# Au in amorphous carbon: which knob moves which width?

**The question.** A gold beam of 100 keV enters a model amorphous-carbon mask made of $^{12}$C. I change one thing at a time: beam energy, atomic density, carbon isotope, beam tilt, and finally the scattering exponent. In which direction, and by how much, do the depth straggling and the lateral straggling move?

## Conventions and model

The $x$ axis follows the incoming beam, and $y$ is one axis perpendicular to it. Straggling means a standard deviation: $\sigma_x$ in depth, $\sigma_y$ along one lateral axis. The mean depth is $R_p$ and the mean path length is $R$. Ion and target masses are $M_1$ and $M_2$, with $\mu=M_2/M_1$. Here $M_1=$ 196.967 amu and $M_2=$ 12 amu, so $\mu=$ 0.0609.

My premises are a random, homogeneous medium that also fills the space in front of the surface plane, independent elastic collisions with atoms at rest, and no electronic energy loss. An ion of energy $E$ transfers energy $T$ with cross-section

$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T<\gamma E,\qquad \gamma=\frac{4\mu}{(1+\mu)^2},\qquad 0<m<1 .$$

I use this law down to zero energy. For the numbers I take an assumed exponent $m=1/2$ and an assumed mean depth $R_p=$ 40 nm at 100 keV. The widths in nanometres are therefore the model's.

The isotope question needs the mass dependence of $C$. For a repulsive potential proportional to $r^{-s}$, the small-angle deflection in the centre-of-mass frame is $\vartheta=K b^{-s}/E_r$, with impact parameter $b$, $E_r=EM_2/(M_1+M_2)$ and $K$ independent of the masses. Then

$$T=\gamma E\,\frac{\vartheta^2}{4}=\frac{M_1}{M_2}\,\frac{K^2b^{-2s}}{E}.$$

Solving for $b^2$ and using $d\sigma=\pi\,|d(b^2)|$ gives the power law with $m=1/s$ and $C\propto(M_1/M_2)^m$. Extending it to $T=\gamma E$ is part of the model.

## The two widths

**Mean energy loss.** With atomic density $N$, the first two moments of the transfer are

$$S=\int T\,d\sigma=\frac{C\gamma^{1-m}E^{1-2m}}{1-m},\qquad W=\int T^2d\sigma=\frac{C\gamma^{2-m}E^{2-2m}}{2-m}.$$

For small $\mu$ each transfer is a small fraction of $E$, so the mean path length follows from continuous slowing down:

$$R(E)=\int_0^E\frac{dE'}{NS(E')}=\frac{(1-m)\,\gamma^{m-1}E^{2m}}{2mNC}.$$

**Depth.** While the ion loses $dE'$ on average, independent collisions add an energy variance $(W/S)\,dE'$. A surplus loss $\delta E$ at energy $E'$ shortens the remaining path by $(dR/dE')\,\delta E$. Since $dR/dE'=2mR(E')/E'$ and $W/S=\gamma E'(1-m)/(2-m)$, the path variance is

$$\int_0^E\left(\frac{dR}{dE'}\right)^2\frac{W}{S}\,dE'=R^2\,(2m)^2\;\gamma\,\frac{1-m}{2-m}\;\frac1{4m}.$$

The last factor is $\int_0^1 z^{4m-1}dz$ with $z=E'/E$. To leading order $\gamma=4\mu$.

**Deflection.** Energy and momentum conservation give the laboratory angle $\phi$, with $t=T/E$:

$$\cos\phi=\frac{1-(1+\mu)t/2}{\sqrt{1-t}},\qquad \phi^2\simeq\mu t-\frac{t^2}{4}.$$

Both terms count, because $t$ reaches $4\mu$. The second makes the deflection vanish in a head-on collision. Averaging over $d\sigma$ and dividing by the mean loss gives

$$d\langle\theta^2\rangle=\frac{\mu}{2-m}\,\frac{dE'}{E'},$$

where $\theta$ is the accumulated angle and $dE'$ the energy lost.

**From path to depth.** Bending shortens the mean depth by

$$R-R_p=\frac12\int\langle\theta^2\rangle\,ds=\frac{\mu R}{4m(2-m)} .$$

The fluctuating shortening has a mean square of order $\mu^2R^2$: the kicks are independent with random azimuth, so $\langle\theta^4\rangle$ is of order $\mu^2$. By the Cauchy–Schwarz inequality its covariance with the path length is at most of order $\mu^{3/2}R^2$. The path variance, of order $\mu R^2$, therefore gives the leading depth variance, and I may write $R_p$ for $R$ in it.

**Lateral displacement.** A kick at energy $E'$ displaces the end point by the kick angle times the remaining range $R(E')$. Half of $\phi^2$ belongs to the $y$ axis, hence

$$\sigma_y^2=\frac12\,\frac{\mu}{2-m}\int_0^E R(E')^2\,\frac{dE'}{E'}.$$

The pair of results, to leading order in $\mu$, is

$$\boxed{\;\frac{\sigma_x^2}{R_p^2}=\frac{4\mu\,m(1-m)}{2-m},\qquad \frac{\sigma_y^2}{R_p^2}=\frac{\mu}{8m(2-m)},\qquad \frac{\sigma_y^2}{\sigma_x^2}=\frac1{32m^2(1-m)}\;}$$

For $m=1/2$ the variance ratio is $1/4$, so $\sigma_y=\sigma_x/2$. My starting point is $\sigma_x=$ 8.06 nm and $\sigma_y=$ 4.03 nm.

## Change 1: beam energy from 100 to 200 keV

**Reasoning.** Written in $t=T/E$, the collision rate per path length is $NCE^{-2m}t^{-1-m}dt$. Energy enters through the prefactor alone. The fractional losses and the angles keep their statistics, so a trajectory at higher energy is an enlarged copy of one at lower energy. All three lengths must rise by the same factor, and $\sigma_y/\sigma_x$ must stay put.

**Calculation.** The enlargement factor is $(E_2/E_1)^{2m}$, which is 2 for $m=1/2$. The mean depth becomes 80 nm, with $\sigma_x=$ 16.1 nm and $\sigma_y=$ 8.06 nm. A faster ion has straighter stretches in nanometres, but it bends as much per fraction of its range.

## Change 2: atomic density multiplied by 0.8

**Reasoning.** I keep the atoms and the beam and spread the atoms out uniformly. The density multiplies the collision rate and appears nowhere else, so the sequence of collisions keeps its statistics while the distances between them grow. Again all lengths rise together.

**Calculation.** Every length scales as $1/N$, a factor 1.25. This gives $R_p=$ 50 nm, $\sigma_x=$ 10.1 nm and $\sigma_y=$ 5.04 nm. Measured in atoms per area, $NR_p$, $N\sigma_x$ and $N\sigma_y$ have not moved.

## Change 3: $^{12}$C replaced by $^{13}$C at equal atomic density

**Reasoning.** A heavier target atom has two opposing effects on the mean loss. The largest transfer grows as $\gamma\propto\mu$, while the cross-section constant falls as $C\propto\mu^{-m}$. Together

$$S\propto\gamma^{1-m}\mu^{-m}\propto\mu^{1-2m},\qquad R\propto\mu^{2m-1}.$$

For $m=1/2$ the two effects cancel at leading order and the mean depth stays. The same mean loss now arrives in larger portions, so the depth distribution widens. The mean-square deflection per fractional energy loss is also proportional to $\mu$, so the lateral distribution widens by the same factor.

**Calculation.** With $M_2=$ 13.003 amu both widths grow by $\sqrt{\mu_{13}/\mu_{12}}=$ 1.041, a rise of 4.10 percent. They become $\sigma_x=$ 8.39 nm and $\sigma_y=$ 4.20 nm.

This change is small enough that I want the higher orders in $\mu$ under control. They follow from the moment equations further down.

## Change 4: beam tilted by 30° from the surface normal

**Reasoning.** Tilting leaves the cloud of stopped ions unchanged in the beam frame and rotates it relative to the surface. Depth below the surface now mixes the long axis of the cloud with a short one. Its width must fall, while the lateral width in the plane of tilt must rise. The lateral width perpendicular to that plane stays.

**Calculation.** Let $\alpha$ be the tilt, $z$ the depth along the normal and $v$ the surface coordinate in the tilt plane. Symmetry about the beam makes the covariance of $x$ and $y$ zero, so

$$\sigma_z^2=\sigma_x^2\cos^2\alpha+\sigma_y^2\sin^2\alpha,\qquad \sigma_v^2=\sigma_x^2\sin^2\alpha+\sigma_y^2\cos^2\alpha .$$

The numbers are $\sigma_z=$ 7.27 nm and $\sigma_v=$ 5.33 nm. The mean depth falls to $R_p\cos\alpha=$ 34.6 nm.

The relative depth width moves the other way:

$$\frac{\sigma_z}{R_p\cos\alpha}=\frac{\sigma_x}{R_p}\sqrt{1+\frac{\sigma_y^2}{\sigma_x^2}\tan^2\alpha}.$$

It rises by the factor 1.041. The tilted profile is narrower in nanometres and broader relative to its own depth.

## Change 5: exponent from $m=1/2$ to $m=1/3$ at equal mean depth

**Reasoning.** This changes the interaction law. I readjust $C$ so that $R_p$ stays at 40 nm for 100 keV, which isolates the shape of the law.

The remaining range now varies as $E'^{2/3}$ instead of $E'$. An energy surplus or deficit therefore translates into a smaller relative change of range, which pushes $\sigma_x$ down. An ion that has lost much of its energy still has a larger fraction of its range ahead, so late kicks displace it further, which pushes $\sigma_y$ up. Smaller changes accompany these, and the factors settle the signs:

- Depth variance: the range slope $(2m)^2$ contributes $4/9$, the portion size $(1-m)/(2-m)$ contributes $6/5$, and the energy integral $1/(4m)$ contributes $3/2$. The product is $4/5$.
- Lateral variance: the deflection factor $1/(2-m)$ contributes $9/10$ and the energy integral $3/2$. The product is $27/20$.

**Calculation.** The depth width falls to $\sigma_x=$ 7.21 nm and the lateral width rises to $\sigma_y=$ 4.68 nm. The variance ratio grows from $1/4$ to 0.422.

The signs hold along the whole way from $1/2$ to $1/3$. The derivative

$$\frac{d}{dm}\,\frac{m(1-m)}{2-m}=\frac{2-4m+m^2}{(2-m)^2}$$

is positive for $m<2-\sqrt2$, and $m(2-m)$ increases for $m<1$.

The exponent $m$ is varied in the plot, which shows both leading-order widths with $R_p=$ 40 nm and $\mu=$ 0.0609 held fixed. Going down from $m=1/2$ to $m=1/3$, the depth width falls while the lateral width rises. At still smaller $m$ the curves cross, and below the crossing the cloud is wider sideways than in depth.

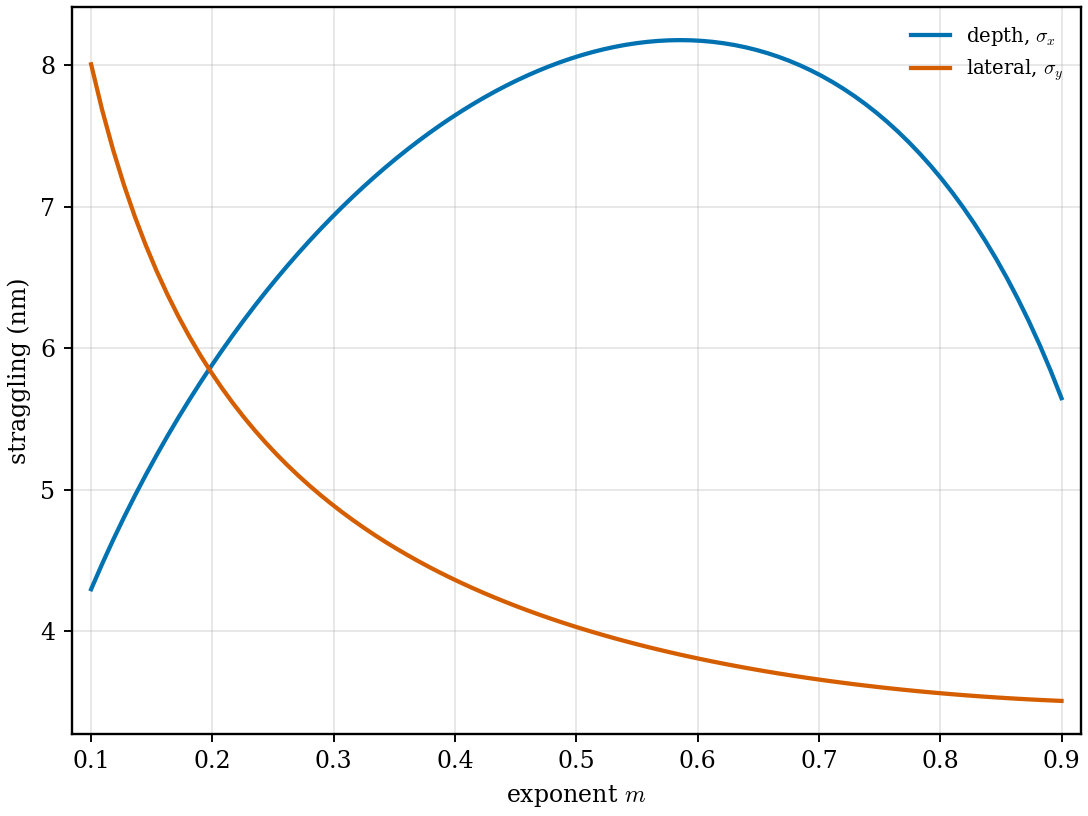

The exponent also alters the answer to Change 1. With $m=1/3$ the same step in energy stretches all lengths by 1.59 instead of 2.

## Finite mass ratio: a second route for $m=1/2$

Now I keep $\mu$ finite. Let $X(E)=\langle x\rangle$, $F_0=\langle r^2\rangle$ and $F_2=\langle x^2-\rho^2/2\rangle$, where $\rho$ is the distance from the beam axis and $r^2=x^2+\rho^2$. A first path element $\delta s$ adds $\delta s$ to $x$ and $2x\,\delta s$ to either quadratic form, to first order in $\delta s$. A collision turns the axis by $\phi$. Averaging over azimuth multiplies a moment of order $\ell$ by the Legendre polynomial $P_\ell(\cos\phi)$. Hence

$$N\!\int\! d\sigma\,[X(E)-\cos\phi\,X(E-T)]=1,$$

$$N\!\int\! d\sigma\,[F_\ell(E)-P_\ell(\cos\phi)\,F_\ell(E-T)]=2X(E),\qquad \ell=0,2 .$$

For $m=1/2$ the solutions scale as $X\propto E$ and $F_\ell\propto E^2$. With $t=\gamma u^2$ the integrals reduce to

$$J_1=\int_0^1\frac{1-(1-t)\cos\phi}{t}\,du,\qquad J_\ell=\int_0^1\frac{1-(1-t)^2P_\ell(\cos\phi)}{t}\,du\quad(\ell=0,2).$$

Writing $\beta=(1+\mu)/2$, they are

$$J_0=2-\frac{\gamma}{3},\qquad J_1=\Big(1+\frac{\beta}{2}\Big)\frac{\arcsin\sqrt\gamma}{\sqrt\gamma}-\beta+\frac{1-\mu}{4},$$

$$J_2=\frac12+3\beta+\Big(\frac12-3\beta-\frac{3\beta^2}{2}\Big)\frac{\gamma}{3}+\frac{3\beta^2\gamma^2}{10}.$$

From $\langle x^2\rangle=(F_0+2F_2)/3$ and $\langle y^2\rangle=(F_0-F_2)/3$,

$$\frac{\sigma_x^2}{R_p^2}=\frac{2J_1}{3}\Big(\frac1{J_0}+\frac2{J_2}\Big)-1,\qquad \frac{\sigma_y^2}{R_p^2}=\frac{2J_1}{3}\Big(\frac1{J_0}-\frac1{J_2}\Big).$$

To first order in $\mu$ these are $2\mu/3$ and $\mu/6$, the boxed results at $m=1/2$. At the mass ratio of gold and $^{12}$C, $\sigma_x/R_p$ is 0.194 against 0.202 at leading order, and $\sigma_y/R_p$ is 0.102 against 0.101.

For the isotope change the mean depth also needs its prefactor. Since $R_p\propto1/(C\sqrt\gamma\,J_1)$ and $C\propto\mu^{-1/2}$, it varies as $(1+\mu)/J_1$. Replacing $^{12}$C by $^{13}$C then raises $R_p$ by 0.313 percent, $\sigma_x$ by 4.11 percent and $\sigma_y$ by 4.49 percent. The predicted signs survive, and both widths respond more strongly than the mean depth.

## The answers side by side

Factors relative to the starting point, at leading order in $\mu$:

| Change | Mean depth | Depth width | Lateral width |
|---|---|---|---|
| Energy to 200 keV | 2 | 2 | 2 |
| Density times 0.8 | 1.25 | 1.25 | 1.25 |
| $^{12}$C to $^{13}$C | 1 | 1.04 | 1.04 |
| Tilt by 30°, lateral width in tilt plane | 0.866 | 0.901 | 1.32 |
| $m=1/2$ to $1/3$, $R_p$ held | 1 | 0.894 | 1.16 |

Energy and density rescale the whole cloud. The isotope widens it about an unchanged leading-order mean depth. Tilt rotates it, and the exponent reshapes it, with the two widths moving in opposite directions.